# Two-step diffusion: the moment-matched Gaussian and its surface error

## Problem

Boron is diffused into silicon in two steps. In the predeposition, of diffusivity $D_1$ and duration $t_1$, the surface concentration is held at $C_s$. In the drive-in, of diffusivity $D_2$ and duration $t_2$, the surface is sealed, so that no boron crosses it.

**Premises.** The silicon fills the half-space $x\ge 0$ and contains no boron at the start. Diffusion is one-dimensional and obeys Fick's law. The diffusivity in each step depends neither on concentration nor on depth.

**Notation.** The diffusion budgets of the two steps, which have the dimension of length squared, and the square root of their ratio are

$$A=D_1t_1,\qquad B=D_2t_2,\qquad U=\sqrt{A/B}.$$

The final boron profile is $C(x)$. Its dose and its mean-square depth, measured from the surface, are

$$Q=\int_0^\infty C\,dx,\qquad \langle x^2\rangle=\frac1Q\int_0^\infty x^2C\,dx .$$

The approximating half-Gaussian with effective budget $E$ is

$$G(x)=\frac{Q}{\sqrt{\pi E}}\,e^{-x^2/4E}.$$

The relative surface error is $\varepsilon=1-G(0)/C(0)$. A positive $\varepsilon$ means that the Gaussian is too low at the surface.

**Tasks.**

- (a) Find the $E$ for which $G$ has the dose and the mean-square depth of $C$.
- (b) Find $\varepsilon$ to leading order for small $U$, and its sign for every $U>0$.
- (c) Evaluate the result for $D_1t_1/(D_2t_2)=$ 0.1.

Tasks (a) and (b) are to be solved by two independent methods.

**Answers to (a) and (b).**

$$E=D_2t_2+\tfrac23D_1t_1,\qquad \varepsilon=\frac{U^4}{30}+O(U^6),\qquad \varepsilon>0\ \text{ for every } U>0 .$$

## Preparation used by both methods

Let $\theta$ be the budget spent since the start of a step, so that $d\theta=D\,dt$. Fick's second law then reads

$$\frac{\partial C}{\partial\theta}=\frac{\partial^2C}{\partial x^2}.$$

The Gaussian integrals

$$\int_0^\infty e^{-x^2/4E}dx=\sqrt{\pi E},\qquad \int_0^\infty x^2e^{-x^2/4E}dx=2E\sqrt{\pi E}$$

show that $G$ has the dose $Q$ for any $E$, and the mean-square depth $2E$. Matching the second moment therefore means $E=\langle x^2\rangle/2$.

## First method: moments of the profile and the sealed-surface kernel

**Step 1. Predeposition profile.** The function $f=\operatorname{erfc}\!\big(x/2\sqrt\theta\big)$ satisfies

$$\frac{\partial f}{\partial\theta}=\frac{x}{2\sqrt\pi\,\theta^{3/2}}\,e^{-x^2/4\theta}=\frac{\partial^2f}{\partial x^2}.$$

It equals 1 at $x=0$ and tends to 0 for every $x>0$ as $\theta\to0$. Hence the profile at the end of the predeposition is

$$C_1(x)=C_s\operatorname{erfc}\!\left(\frac{x}{2\sqrt A}\right).$$

**Step 2. Its moments.** Integration by parts gives, for $n\ge0$,

$$\int_0^\infty x^n\operatorname{erfc}\!\left(\frac{x}{2\sqrt A}\right)dx=\frac{1}{(n+1)\sqrt{\pi A}}\int_0^\infty x^{n+1}e^{-(x/2\sqrt A)^2}\,dx .$$

The integral on the right is $(2\sqrt A)^2/2$ for $n=0$ and $(2\sqrt A)^4/2$ for $n=2$. Therefore

$$Q=2C_s\sqrt{\frac A\pi},\qquad \int_0^\infty x^2C_1\,dx=\frac{8C_sA^{3/2}}{3\sqrt\pi},\qquad \langle x^2\rangle_1=\frac{4}{3}A.$$

**Step 3. Growth of the moments in the drive-in.** The sealed surface requires $\partial C/\partial x=0$ at $x=0$. Together with the vanishing of $C$ and its slope at great depth, this conserves the dose:

$$\frac{d}{d\theta}\int_0^\infty C\,dx=\left[\frac{\partial C}{\partial x}\right]_0^\infty=0 .$$

Two integrations by parts give the second moment:

$$\frac{d}{d\theta}\int_0^\infty x^2C\,dx=\left[x^2\frac{\partial C}{\partial x}-2xC\right]_0^\infty+2\int_0^\infty C\,dx=2Q .$$

The bracket vanishes at the surface through its factors of $x$, and at great depth because the profile decays faster than any power of $x$. Over the budget $B$ the mean-square depth thus grows by $2B$:

$$\langle x^2\rangle=\frac{4}{3}A+2B,\qquad E=\frac{\langle x^2\rangle}{2}=B+\frac{2}{3}A.$$

This answers (a).

**Step 4. Surface concentration of the full solution.** Reflection at the sealed surface adds an image source to each point source. A unit dose placed at depth $x'$ gives the concentration

$$K(x,x')=\frac{e^{-(x-x')^2/4B}+e^{-(x+x')^2/4B}}{\sqrt{4\pi B}},\qquad K(0,x')=\frac{e^{-x'^2/4B}}{\sqrt{\pi B}} .$$

Summing over the predeposited profile and substituting $x'=2\sqrt B\,y$ yields

$$C(0)=\int_0^\infty K(0,x')\,C_1(x')\,dx'=\frac{2C_s}{\sqrt\pi}\int_0^\infty\operatorname{erfc}\!\left(\frac yU\right)e^{-y^2}dy .$$

To evaluate the integral, set $m=1/U$ and $F(m)=\int_0^\infty\operatorname{erfc}(my)\,e^{-y^2}dy$. Differentiation gives

$$F'(m)=-\frac{2}{\sqrt\pi}\int_0^\infty y\,e^{-(1+m^2)y^2}dy=-\frac{1}{\sqrt\pi\,(1+m^2)} .$$

Since $F\to0$ as $m\to\infty$, integration from $m$ to infinity gives

$$F(m)=\frac{1}{\sqrt\pi}\left(\frac\pi2-\arctan m\right)=\frac{\arctan(1/m)}{\sqrt\pi},\qquad C(0)=\frac{2C_s}{\pi}\arctan U .$$

**Step 5. Surface concentration of the Gaussian.** Inserting $Q$ and $E$ gives

$$G(0)=\frac{Q}{\sqrt{\pi E}}=\frac{2C_s}{\pi}\sqrt{\frac AE}=\frac{2C_s}{\pi}\,\frac{U}{\sqrt{1+2U^2/3}} .$$

**Step 6. Leading error.** For small $U$ the two expansions are

$$\arctan U=U\left(1-\frac{U^2}{3}+\frac{U^4}{5}+O(U^6)\right),$$

$$\frac{U}{\sqrt{1+2U^2/3}}=U\left(1-\frac{U^2}{3}+\frac{U^4}{6}+O(U^6)\right).$$

The terms in $U^2$ agree. The difference of the brackets is $U^4(1/5-1/6)=U^4/30$, and division by $\arctan U/U=1+O(U^2)$ leaves this term unchanged:

$$\varepsilon=\frac{U^4}{30}+O(U^6).$$

**Step 7. Sign for every $U>0$.** Let $h(U)=\arctan U-U/\sqrt{1+2U^2/3}$. Then $h(0)=0$ and

$$h'(U)=\frac{1}{1+U^2}-\frac{1}{(1+2U^2/3)^{3/2}} .$$

Bernoulli's inequality, $(1+s)^{3/2}>1+3s/2$ for $s>0$, with $s=2U^2/3$ gives $(1+2U^2/3)^{3/2}>1+U^2$. Hence $h'>0$, so $h>0$, and the Gaussian is too low at the surface for every $U>0$. This answers (b).

**Step 8. Role of the factor 2/3.** Let a Gaussian of the same dose have the budget $B+\kappa A$ with a fixed number $\kappa\ge0$. Its surface value $G_\kappa(0)$ obeys

$$\frac{G_\kappa(0)}{C(0)}=\frac{U}{\sqrt{1+\kappa U^2}\,\arctan U}=1+\left(\frac13-\frac\kappa2\right)U^2+O(U^4).$$

The error of order $U^2$ vanishes for $\kappa=2/3$, the value set by the second moment. For $\kappa=0$, the whole dose treated as a surface sheet at the start of the drive-in, the surface value is too high by $U^2/3$ to leading order. For $\kappa=1$, the plain sum of the budgets, it is too low by $U^2/6$ to leading order.

## Second method: the profile as a mixture of Gaussians

This method follows each portion of boron from the moment it enters. It uses neither the erfc profile nor the arctangent.

**Step 1. Rate of uptake.** Let $q(\theta)\,d\theta$ be the dose entering while the predeposition budget rises from $\theta$ to $\theta+d\theta$. A unit dose released at the surface and given the further budget $s$ becomes the half-Gaussian $e^{-x^2/4s}/\sqrt{\pi s}$, which has no flux at $x=0$. By linearity the concentration during predeposition is

$$C(x,\theta)=\int_0^\theta q(\theta')\,\frac{e^{-x^2/4(\theta-\theta')}}{\sqrt{\pi(\theta-\theta')}}\,d\theta' .$$

The trial rate $q(\theta)=C_s/\sqrt{\pi\theta}$ gives at the surface, with $\theta'=\theta\sin^2\varphi$,

$$C(0,\theta)=\frac{C_s}{\pi}\int_0^\theta\frac{d\theta'}{\sqrt{\theta'(\theta-\theta')}}=\frac{C_s}{\pi}\int_0^{\pi/2}2\,d\varphi=C_s .$$

The surface condition is met. Because $\theta-\theta'\le\theta$, the solution also obeys $0\le C(x,\theta)\le C_s\,e^{-x^2/4\theta}$, so it is bounded and starts from zero at every $x>0$. The bounded solution with these data is unique, so the trial rate is the uptake rate.

**Step 2. Distribution of budgets.** The dose taken up by budget $\theta$ is

$$\int_0^\theta q\,d\theta'=2C_s\sqrt{\frac\theta\pi}=Q\sqrt{\frac\theta A},\qquad Q=2C_s\sqrt{\frac A\pi}.$$

Let $v=\sqrt{\theta/A}$ be the fraction of the final dose already taken up. It runs from 0 to 1, and the portion entering between $v$ and $v+dv$ is $Q\,dv$. This portion entered at $\theta=Av^2$, so it diffuses through the remaining budget $A(1-v^2)$ of the predeposition and then through $B$. In the drive-in it stays a half-Gaussian, because a half-Gaussian satisfies the sealed condition. Its total budget is

$$E_v=B+A(1-v^2),$$

and the final profile is

$$C(x)=Q\int_0^1\frac{e^{-x^2/4E_v}}{\sqrt{\pi E_v}}\,dv .$$

**Step 3. Matching the moments.** Every portion has mean-square depth $2E_v$. The mean over $v$, written with an overbar, has $\overline{v^2}=1/3$, hence

$$\langle x^2\rangle=2\,\overline{E_v}=2\left(B+\frac{2}{3}A\right),\qquad E=\overline{E_v}=B+\frac{2}{3}A.$$

The matched Gaussian has the mean budget of the mixture. This answers (a) again.

**Step 4. Surface ratio.** Write $E_v=E(1-\eta)$ with

$$\eta=\rho\left(v^2-\frac13\right),\qquad \rho=\frac AE=\frac{U^2}{1+2U^2/3}.$$

At the surface the mixture gives

$$\frac{C(0)}{G(0)}=\int_0^1\sqrt{\frac{E}{E_v}}\,dv=\overline{(1-\eta)^{-1/2}} .$$

The first two moments of $\eta$ are

$$\overline\eta=0,\qquad \overline{\eta^2}=\rho^2\left(\overline{v^4}-\overline{v^2}^{\,2}\right)=\rho^2\left(\frac15-\frac19\right)=\frac{4\rho^2}{45}.$$

Since $|\eta|\le2\rho/3$, the binomial series $(1-\eta)^{-1/2}=1+\eta/2+3\eta^2/8+O(\eta^3)$ may be averaged term by term for small $\rho$:

$$\frac{C(0)}{G(0)}=1+\frac38\cdot\frac{4\rho^2}{45}+O(\rho^3)=1+\frac{\rho^2}{30}+O(\rho^3).$$

With $\rho=U^2+O(U^4)$ this becomes

$$\varepsilon=1-\frac{G(0)}{C(0)}=\frac{U^4}{30}+O(U^6).$$

The error is of fourth order in $U$ because the mean budget is matched and the spread of budgets enters through its variance.

**Step 5. Sign.** The function $(1-\eta)^{-1/2}$ is strictly convex for $\eta<1$, and here $\eta\le2\rho/3<1$ for every $U>0$. Jensen's inequality gives $\overline{(1-\eta)^{-1/2}}>(1-\overline\eta)^{-1/2}=1$. Hence $C(0)>G(0)$ and $\varepsilon>0$ for every $U>0$. This answers (b) again.

**Step 6. Error below the surface.** The same expansion applies at a fixed scaled depth $z=x^2/4E$. Regard $G$ as a function of its budget at fixed $Q$ and $x$. The first-order term in $E_v-E$ averages to zero, and the second derivative is

$$\frac{\partial^2G}{\partial E^2}=\frac{G}{E^2}\left(z^2-3z+\frac34\right).$$

Half the variance of $E_v$ is $\frac{2}{45}A^2$, so

$$\frac{C(x)-G(x)}{G(x)}=\frac{2U^4}{45}\left(z^2-3z+\frac34\right)+O(U^6).$$

At $z=0$ this returns $U^4/30$. The bracket is negative for $z$ between $(3-\sqrt6)/2$ and $(3+\sqrt6)/2$. To leading order the Gaussian is too high in that range of depths and too low on both sides of it.

## Evaluation for (c)

The given ratio 0.1 is $U^2$, so $U=$ 0.316. The relative error follows from this ratio alone:

- Full expression, $\varepsilon=1-U/\big(\sqrt{1+2U^2/3}\,\arctan U\big)$: 0.0298 %.
- Leading term, $U^4/30$: 0.0333 %.

The leading term is larger than the full error at this ratio. With the budget $B$ alone, the Gaussian surface value is too high by 3.25 %. With the budget $A+B$ it is too low by 1.56 %.

The matched Gaussian has a smaller surface error than the Gaussians with budgets $B$ and $A+B$ at every ratio plotted, and its advantage is greatest at small ratios. The plot shows the size of each error relative to $C(0)$ against $D_1t_1/(D_2t_2)$, the only parameter on which it depends. The leading term $U^4/30$ follows the full error of the matched Gaussian at small ratios and rises well above it at large ones.

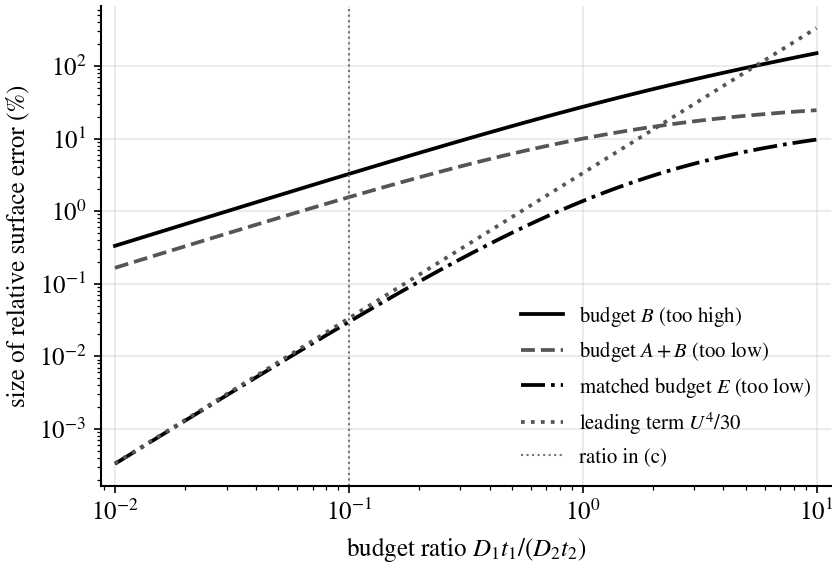

For concentrations and depths, take a model boron-doped silicon layer with an assumed surface concentration $C_s=$ 10²⁰ cm⁻³ and an assumed drive-in budget $D_2t_2=$ 10⁻⁹ cm². The model then gives:

- predeposition budget $D_1t_1=$ 1.00 × 10⁻¹⁰ cm²;
- dose $Q=$ 1.13 × 10¹⁵ cm⁻²;
- effective budget $E=$ 1.067 × 10⁻⁹ cm²;
- root-mean-square depth $\sqrt{2E}=$ 462 nm;
- surface concentration of the full solution $C(0)=$ 1.94982 × 10¹⁹ cm⁻³;
- surface concentration of the matched Gaussian $G(0)=$ 1.94924 × 10¹⁹ cm⁻³.

## What each route assumes

**Common premises.** Both routes use a half-space free of boron at the start, a constant $C_s$ during predeposition, a sealed surface during drive-in, and a diffusivity independent of concentration and depth. If the diffusivity varies with time within a step, the equation in $\theta$ is unchanged, and $D_1t_1$ and $D_2t_2$ are replaced by the integrals of $D\,dt$. The formula $U^4/30$ further assumes small $U$; the matching of the moments and the sign of the error do not.

**First method.** It assumes the erfc profile as the starting state of the drive-in, and a decay at great depth fast enough for the boundary terms to vanish. The increase of $\langle x^2\rangle$ by $2B$ holds for any starting profile with such a decay. The term in $A$ and the arctangent depend on the erfc shape. The surface value requires linearity, through the sum over point sources.

**Second method.** It assumes linearity from the first moment of predeposition, because portions entering at different times are added. It also assumes the uniqueness of the bounded solution, which identifies the uptake rate. The shape of the predeposited profile is not needed: the mean of the budget distribution gives $E$, its variance gives the factor $1/30$, and convexity gives the sign.